# Edge cooling and oxide thinning in uniform-lamp oxidation

A wafer under uniform lamps absorbs power through its two faces but radiates through both the faces and the rim. The rim loss has to be supplied by radial conduction, so the temperature falls toward the edge, and a thermally activated oxide grows thinner there. This page derives the temperature profile, the oxide profile that follows from it, and the leading corrections to the rim temperature and to the linear law for the oxide profile, and then evaluates them for a model wafer.

## Premises and notation

1. **Geometry.** The wafer is a disc of radius $R$ and thickness $h$ with a cylindrical rim. The distance from the axis is $r$, the distance from the midplane is $z$, and nothing depends on the azimuth.
2. **Conduction.** Heat flows by Fourier's law with a constant conductivity $K$. The temperature is taken as uniform across the thickness, $T=T(r)$. Section 5 derives the condition under which this is consistent.
3. **Lamps.** The wafer absorbs a power $q$ per unit wafer area, half at each face, independent of position and temperature. The rim receives no lamp power.
4. **Radiation.** The wafer is opaque and grey, with constant emissivity $\varepsilon_f$ on both faces and $\varepsilon_r$ on the rim. A surface of emissivity $\varepsilon$ emits $\varepsilon\sigma T^4$ per unit area, where $\sigma$ is the Stefan–Boltzmann constant. The surroundings are cold and black, so they return no radiation.
5. **Steady state.** The model contains no heat exchange with the gas or the supports and no heat of reaction. The temperature is constant in time during the whole oxidation time $t$.
6. **Oxidation.** The oxide grows from a bare surface by the Deal–Grove law, in its linear regime. The linear rate constant has the Arrhenius form with a constant activation energy $E$, and the oxidant supply is the same at every radius.

Temperatures are absolute and $k_B$ is Boltzmann's constant. Deviations are measured from a reference temperature $T_0$ and a reference oxide thickness $x_0$, both defined below: $\delta T=T-T_0$ and $\delta x=x-x_0$. Cooling and thinning are therefore negative deviations.

## 1. Heat balance

The cylinder of radius $r$ inside the wafer has area $2\pi rh$. By Fourier's law the power conducted outward through it is

$$P(r)=-2\pi r h K\,\frac{dT}{dr}.$$

The ring between $r$ and $r+dr$ absorbs $q\cdot2\pi r\,dr$ from the lamps and emits $2\varepsilon_f\sigma T^4\cdot 2\pi r\,dr$, the leading factor 2 counting its two faces. In the steady state the difference is conducted away, so $dP/dr=2\pi r\,(q-2\varepsilon_f\sigma T^4)$. Inserting $P(r)$ and dividing by $-2\pi r$ gives

$$Kh\,\frac1r\frac{d}{dr}\!\left(r\frac{dT}{dr}\right)=2\varepsilon_f\sigma T^4-q. \tag{1}$$

On the axis the temperature is finite. At the rim the conducted power equals the power that the rim emits, $P(R)=2\pi Rh\,\varepsilon_r\sigma T(R)^4$. The rim area cancels and leaves

$$-K\,\frac{dT}{dr}\bigg|_{r=R}=\varepsilon_r\sigma\,T(R)^4. \tag{2}$$

If the rim did not radiate ($\varepsilon_r=0$), a uniform temperature would satisfy both (1) and (2). This is the reference temperature $T_0$, fixed by the lamps through

$$q=2\varepsilon_f\sigma T_0^4. \tag{3}$$

## 2. Scaling

With (3), the right side of (1) becomes $2\varepsilon_f\sigma(T^4-T_0^4)$. For a small deviation this is $8\varepsilon_f\sigma T_0^3\,\delta T$: a region colder than $T_0$ emits less than it absorbs and so has power to spare. Dividing this coefficient by the coefficient $Kh$ of the conduction term defines an inverse length $m$,

$$m^2=\frac{8\varepsilon_f\sigma T_0^3}{Kh}. \tag{4}$$

We use the scaled radius $s=mr$, the scaled wafer radius $S=mR$, and the fractional temperature drop $w=-\delta T/T_0$, so that $T=T_0(1-w)$. A prime denotes $d/ds$. The left side of (1) is then $-KhT_0m^2\,(sw')'/s$ and the right side is $2\varepsilon_f\sigma T_0^4\,[(1-w)^4-1]$. Since $KhT_0m^2=8\varepsilon_f\sigma T_0^4$,

$$\frac1s\,(sw')'=\frac{1-(1-w)^4}{4}=w-\frac32w^2+w^3-\frac14w^4. \tag{5}$$

The left side of (2) is $KT_0m\,w'(S)$, so the rim condition reads

$$w'(S)=\eta\,[1-w(S)]^4, \tag{6}$$

with

$$\eta=\frac{\varepsilon_r\sigma T_0^3}{Km}=\frac{\varepsilon_r}{\varepsilon_f}\,\frac{mh}{8}. \tag{7}$$

The second form of $\eta$ follows on substituting $\sigma T_0^3=m^2Kh/(8\varepsilon_f)$ from (4). Equations (5) and (6) are a rewriting of (1) and (2), with no further approximation. They contain two parameters: $S$ measures the wafer radius in units of $1/m$, and $\eta$ measures the strength of the rim loss.

## 3. The temperature profile

For $\eta=0$ the solution is $w=0$. We therefore expand in $\eta$ at fixed $S$,

$$w=\eta\,w_1+\eta^2w_2+\dots,$$

and write $\mathcal Lw=(sw')'/s-w$. The terms of first order in (5) and (6) give

$$\mathcal Lw_1=0,\qquad w_1'(S)=1, \tag{8}$$

and the terms of second order give

$$\mathcal Lw_2=-\frac32w_1^2,\qquad w_2'(S)=-4\,w_1(S). \tag{9}$$

The right side of (6) already carries a factor $\eta$. The temperature dependence of the rim loss therefore first enters in (9), together with the quadratic term of the face loss. At first order the face loss is linearised and the rim loss is evaluated at $T_0$.

Written out, the differential equation in (8) is $w_1''+w_1'/s-w_1=0$, the modified Bessel equation of order zero. Its general solution is a combination of the modified Bessel functions $I_0(s)$ and $K_0(s)$. The function $K_0$ diverges logarithmically at $s=0$ and is excluded because the temperature on the axis is finite. Hence $w_1$ is a constant times $I_0(s)$. Because $I_0'=I_1$, the rim condition fixes the constant as $1/I_1(S)$:

$$w_1(s)=\frac{I_0(s)}{I_1(S)}.$$

Returning to physical variables with $\delta T=-T_0\,\eta\,w_1$ and (7), we obtain the first-order profile

$$\boxed{\;\delta T(r)=-\frac{\varepsilon_r\sigma T_0^4}{Km}\,\frac{I_0(mr)}{I_1(mR)}\;} \tag{10}$$

The series $I_0(s)=\sum_{n\ge0}(s/2)^{2n}/(n!)^2$ has positive terms, so $I_0$ is positive and increasing and $I_1(S)$ is positive. The wafer is thus colder than $T_0$ at every radius and coldest at the rim. The expansion requires the largest fractional drop to be small, $\eta\,I_0(S)/I_1(S)\ll1$.

## 4. Mean cooling and the edge layer

**Area average.** The identity $(sI_1)'=sI_0$ gives $\int_0^S sI_0\,ds=S\,I_1(S)$. The average of $w_1$ over the disc is therefore $(2/S^2)\int_0^S sw_1\,ds=2/S$. With the second form of (7),

$$\langle\delta T\rangle=-\frac{2\eta T_0}{mR}=-\frac{\varepsilon_r}{4\varepsilon_f}\,\frac hR\,T_0. \tag{11}$$

This is the energy balance of the whole wafer: the reduction in face emission, $-8\varepsilon_f\sigma T_0^3\langle\delta T\rangle\,\pi R^2$, equals the rim emission, $2\pi Rh\,\varepsilon_r\sigma T_0^4$. The conductivity has dropped out. At first order it determines how the cooling is distributed over the radius and has no effect on the mean.

**Small disc, $mR\ll1$.** Here $I_0\to1$ and $I_1(S)\to S/2$, so $w_1\to2/S$ at every radius. The disc cools uniformly by the amount (11).

**Large disc, $mR\gg1$.** For large argument both $I_0(s)$ and $I_1(s)$ behave as $e^s/\sqrt{2\pi s}$, with relative corrections of order $1/s$. Wherever $mr\gg1$, equation (10) becomes

$$\delta T(r)\simeq-\eta T_0\,\sqrt{\frac Rr}\;e^{-m(R-r)}. \tag{12}$$

The cooling is confined to an edge layer with decay length $1/m$. Setting $r=R$ and inserting (4) and (7) gives the rim value

$$\delta T(R)\simeq-\eta T_0=-\varepsilon_r\sqrt{\frac{\sigma h\,T_0^5}{8\varepsilon_fK}}. \tag{13}$$

In this limit the rim drop is independent of the wafer radius. It scales as $K^{-1/2}$ while the decay length scales as $K^{1/2}$, so their product is independent of $K$, in agreement with (11).

## 5. Corrections to the temperature profile

**Nonlinearity of the radiation.** The second-order drop at the rim can be found without solving (9) for the whole profile. The product rule gives

$$s\,(w_1\mathcal Lw_2-w_2\mathcal Lw_1)=\big[s\,(w_1w_2'-w_2w_1')\big]'.$$

Integrate from $0$ to $S$. On the left, insert $\mathcal Lw_1=0$ and $\mathcal Lw_2=-\tfrac32w_1^2$. On the right, the bracket vanishes at $s=0$, and at $s=S$ the two slopes are given by (8) and (9). The result is

$$-\frac32\int_0^S s\,w_1^3\,ds=S\,\big[-4w_1(S)^2-w_2(S)\big],$$

or

$$w_2(S)=-4\,w_1(S)^2+\frac{3}{2S}\int_0^S s\,w_1^3\,ds. \tag{14}$$

The first term is negative because a rim that has cooled emits less than it would at $T_0$. The second is positive because the linearised law overstates how much the face emission falls on cooling.

For $S\gg1$ we have $w_1\to e^{-(S-s)}$ in the edge layer. The integral then tends to $S/3$, and $w_2(S)\to-4+\tfrac12=-\tfrac72$. The fractional rim drop of a large wafer is $\eta\,(1-\tfrac72\eta+\dots)$, so (10) overstates it by a relative amount of about $\tfrac72\eta$.

**Variation across the thickness.** To test premise 2, let $\delta T$ depend on $z$ as well. Each face absorbs $q/2$ and, at $T_0$, emits the same amount, so the reference state carries no heat across the thickness. The deviation obeys Laplace's equation, is even in $z$, and satisfies the linearised face condition

$$-K\,\frac{\partial\,\delta T}{\partial z}=4\varepsilon_f\sigma T_0^3\,\delta T\qquad\text{at } z=h/2.$$

The separated solutions of Laplace's equation that are even in $z$ and finite on the axis are $I_0(\lambda r)\cos\lambda z$. With (4), the face condition becomes

$$\lambda\tan\frac{\lambda h}{2}=\frac{m^2h}{2}.$$

For $mh\ll1$, expanding the tangent gives the smallest root as $\lambda\simeq m\,[1-(mh)^2/24]$. In this solution the ratio of the deviation at a face to that at the midplane is $\cos(\lambda h/2)\simeq1-(mh)^2/8$. All other roots exceed $2\pi/h$, so their contributions decay within a distance of order $h$ from the rim. Premise 2 is therefore consistent when $mh\ll1$. By (7), the same condition makes $\eta$ small when the two emissivities are comparable.

## 6. The oxide profile

The Deal–Grove law for growth from a bare surface is $x^2+Ax=Bt$, where $B$ is the parabolic and $B/A$ the linear rate constant. Dividing by $A$ gives

$$x\left(1+\frac xA\right)=\frac BA\,t.$$

The linear regime is $x\ll A$, where $x=(B/A)\,t$. By premise 6, $B/A=C\exp(-E/k_BT)$ with a constant prefactor $C$, so each point of the wafer grows an oxide of thickness

$$x(r)=C\,t\,\exp\!\left[-\frac{E}{k_BT(r)}\right].$$

The reference thickness $x_0$ is the value of this expression at $T_0$. In the ratio $x/x_0$ both $C$ and $t$ cancel. Using $1/T-1/T_0=w/[T_0(1-w)]$,

$$\frac{x(r)}{x_0}=\exp\!\left[-\gamma\,\frac{w}{1-w}\right],\qquad \gamma=\frac{E}{k_BT_0}. \tag{15}$$

The relative profile is thus independent of the oxidation time for as long as growth stays linear. Expanding (15) in powers of $w$ gives

$$\frac{\delta x}{x_0}=-\gamma w\left[1-\left(\frac\gamma2-1\right)w+\dots\right]. \tag{16}$$

Keeping the leading term, with $w=-\delta T/T_0$ and $\delta T$ from (10), yields the linear law for the thinning:

$$\boxed{\;\frac{\delta x(r)}{x_0}=\frac{E\,\delta T(r)}{k_BT_0^2}=-\frac{E\,\varepsilon_r\sigma T_0^2}{k_BKm}\,\frac{I_0(mr)}{I_1(mR)}\;} \tag{17}$$

At this order the oxide profile has the shape of the temperature profile, and the fractional thinning is $\gamma$ times the fractional cooling. Its area average follows from (11) as $\langle\delta x\rangle/x_0=-\gamma\,\varepsilon_rh/(4\varepsilon_fR)$.

The two boxed results have different ranges of validity. Equation (10) rests on premises 1 to 5 with $mh\ll1$ and $w(R)\ll1$. Equation (17) needs premise 6 and, by (16), the further condition $\gamma\,w(R)\ll1$. When $\gamma$ is large this last condition is the stricter one. If it is not met while $w(R)$ is still small, the thickness follows from inserting the profile (10) into the exponential form (15), provided $\gamma\,w(R)^2\ll1$. This proviso arises because, by (14), the first-order value of $w(R)$ is in error by an amount of order $w(R)^2$, which is multiplied by $\gamma$ in the exponent of (15).

**Width of the thinned zone.** Suppose the oxide may fall short of $x_0$ by at most a fraction $f$. With $\Lambda=-\ln(1-f)$, equation (15) turns the requirement $x/x_0\ge1-f$ into $\gamma w/(1-w)\le\Lambda$, that is,

$$w\le w_f=\frac{\Lambda}{\gamma+\Lambda}.$$

The first-order drop increases with radius. If $w(0)<w_f<w(R)$, there is therefore a single radius $r_f$ beyond which the requirement is violated, and it solves

$$\eta\,\frac{I_0(mr_f)}{I_1(mR)}=w_f. \tag{18}$$

For a large wafer with $d=R-r_f\ll R$, we may use (12) with the square root set to 1, which gives

$$d\simeq\frac1m\ln\frac{\eta}{w_f}. \tag{19}$$

The width depends logarithmically on the rim loss. In this limit, halving $\varepsilon_r$ narrows the zone by $(\ln2)/m$, as long as $\eta/2$ still exceeds $w_f$.

## 7. Numerical illustration

Take a model of a silicon wafer of diameter 200 mm and thickness 0.725 mm, with the lamps set for $T_0$ = 1273.15 K (1000 °C). The model has the following assumed parameters, and the results below belong to the model:

- conductivity $K$ = 25 W/(m K);
- face emissivity $\varepsilon_f$ = 0.7 and rim emissivity $\varepsilon_r$ = 0.7;
- activation energy of the linear rate constant $E$ = 2.0 eV.

**Scales.** By (3) the wafer absorbs $q$ = 20.9 W/cm². Equation (4) gives a decay length $1/m$ = 5.26 mm, so $mR$ = 19.0 and the cooling is confined to an edge layer. The thickness parameter is $mh$ = 0.138, for which the face-to-midplane variation $(mh)^2/8$ is 0.24 % of the local deviation. The rim parameter is $\eta$ = 0.0172, and $\gamma$ = 18.2.

**Temperature.** Equation (10) puts the rim 22.5 K below $T_0$, compared with 21.9 K from the large-disc form (13). The centre lies 1.4 × 10⁻⁶ K below $T_0$, and the mean drop (11) is 2.31 K.

The conductivity was assumed because the compiled value for silicon, 130 W/(m K) (Ioffe Institute), comes with no stated temperature. Inserting that value instead gives a decay length of 12.0 mm and a rim drop of 10.3 K, with the same mean drop. All remaining numbers use the assumed conductivity.

**Oxide.** The table lists the cooling from (10) and the thinning $-\delta x/x_0$ that it produces according to the linear law (17) and the exponential form (15).

| Distance from rim $R-r$ (mm) | Cooling $-\delta T$ (K) | Thinning from (17) (%) | Thinning from (15) (%) |
|---|---|---|---|
| 0 | 22.5 | 32.3 | 28.0 |
| 2 | 15.6 | 22.3 | 20.2 |
| 5 | 8.94 | 12.8 | 12.1 |
| 10 | 3.55 | 5.08 | 4.97 |
| 20 | 0.563 | 0.806 | 0.803 |

At the rim $\gamma w$ = 0.323, and the relative correction $(\gamma/2-1)\,w$ in (16) is 14 %. The linear law therefore overstates the thinning there, and the two columns approach each other toward the interior.

Equation (14) gives $w_2(S)$ = −3.67. Including this term lowers the rim drop by 6.2 %, to 21.2 K. With that drop, (15) gives an oxide at the rim that is 26.5 % thinner than $x_0$.

For a tolerance $f$ of 1 %, the root of (18) gives a thinned zone of width $d$ = 18.8 mm, while the estimate (19) gives 18.1 mm. The ring outside $r_f$ covers a fraction $1-(r_f/R)^2$ of the wafer, so 34 % of the area of the model wafer lies outside the tolerance.

How far in from the rim does the thinning reach, and where does the linear law describe it? The plot shows the thinning from (17) and from (15) against the distance from the rim, both with the first-order profile (10), for the model wafer with $1/m$ = 5.26 mm, $\eta$ = 0.0172 and $\gamma$ = 18.2. The linear law gives 32.3 % at the rim against 28.0 % from the exponential form, but the curves approach each other inward and nearly coincide where the thinning falls to the tolerance of 1 %, at $d$ = 18.8 mm.

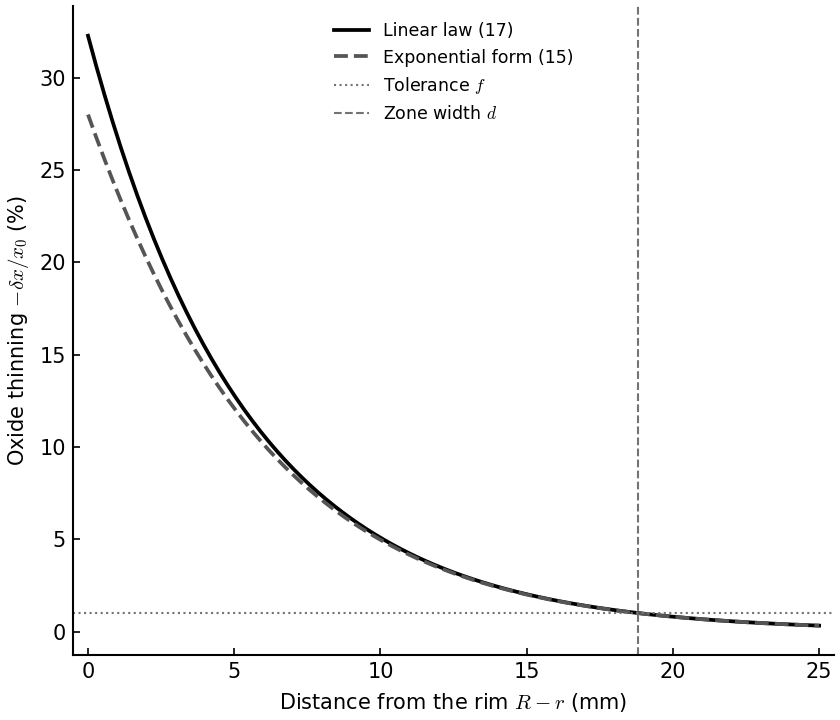

